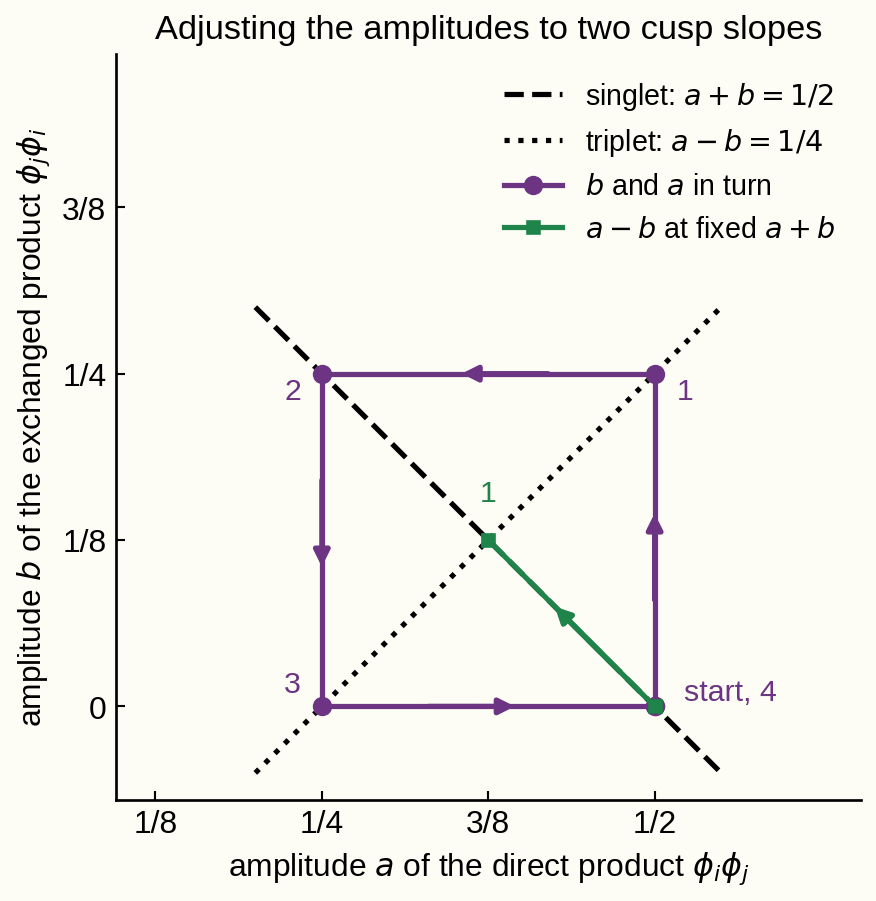

**Amplitudes and cusp slopes.** In explicitly correlated second-order perturbation theory (MP2-F12), the kink in a pair function can be specified in two ways: by the amplitudes of orbital products, or by the slopes with which its singlet and triplet parts change as the electrons separate. The figure uses the first pair of quantities as axes and the second as diagonal constraints.

Let $\phi_i\phi_j$ denote a product of two occupied spatial orbitals, with electron 1 in the first factor, and let $r_{12}$ be the distance between the electrons. For a correlation factor with unit linear coefficient, the kinked part is

$$
r_{12}(a\,\phi_i\phi_j+b\,\phi_j\phi_i)
=\frac{r_{12}}{2}\left[(a+b)\Phi^+ +(a-b)\Phi^-\right],
$$

where $\Phi^\pm=\phi_i\phi_j\pm\phi_j\phi_i$. The symmetric function $\Phi^+$ belongs to the singlet and the antisymmetric $\Phi^-$ to the triplet. Their slopes are therefore the sum and difference of the amplitudes. The dashed and dotted lines mark the values required by the leading singlet and triplet cusps of the first-order pair function, away from the nuclei.

At the point marked "start", the singlet slope is correct but the triplet slope is twice its required value. The purple path corrects one slope at a time, changing only $b$ or only $a$. Each such move changes both slopes by equal magnitudes, so it transfers the error instead of reducing it. In the order (singlet, triplet), the slope errors are

$$
(0,+\tfrac14)\rightarrow(+\tfrac14,0)\rightarrow(0,-\tfrac14)
\rightarrow(-\tfrac14,0)\rightarrow(0,+\tfrac14).
$$

The second purple point is the starting point reflected through the crossing of the lines. Two updates reverse the error exactly, and four restore it. Averaging the starting point with point 2 consequently gives the solution, although the undamped iteration never reaches it.

The green path varies the triplet slope independently. Half of the initial triplet error is subtracted from $a$ and added to $b$, which keeps their sum fixed. One move along the dashed line then satisfies both conditions. The coordinates of its endpoint are the two fixed amplitudes of the SP ansatz, the form of MP2-F12 whose amplitudes are set by the cusp conditions.

This direction also has a direct physical meaning. Two electrons in the same spatial orbital form a singlet, for which the direct and exchanged products coincide; their kink depends only on $a+b$ and is unchanged along the green path. An equal-spin pair has only the antisymmetric spatial part and responds to $a-b$. An opposite-spin product of two different orbitals generally contains both parts, and so requires both amplitudes.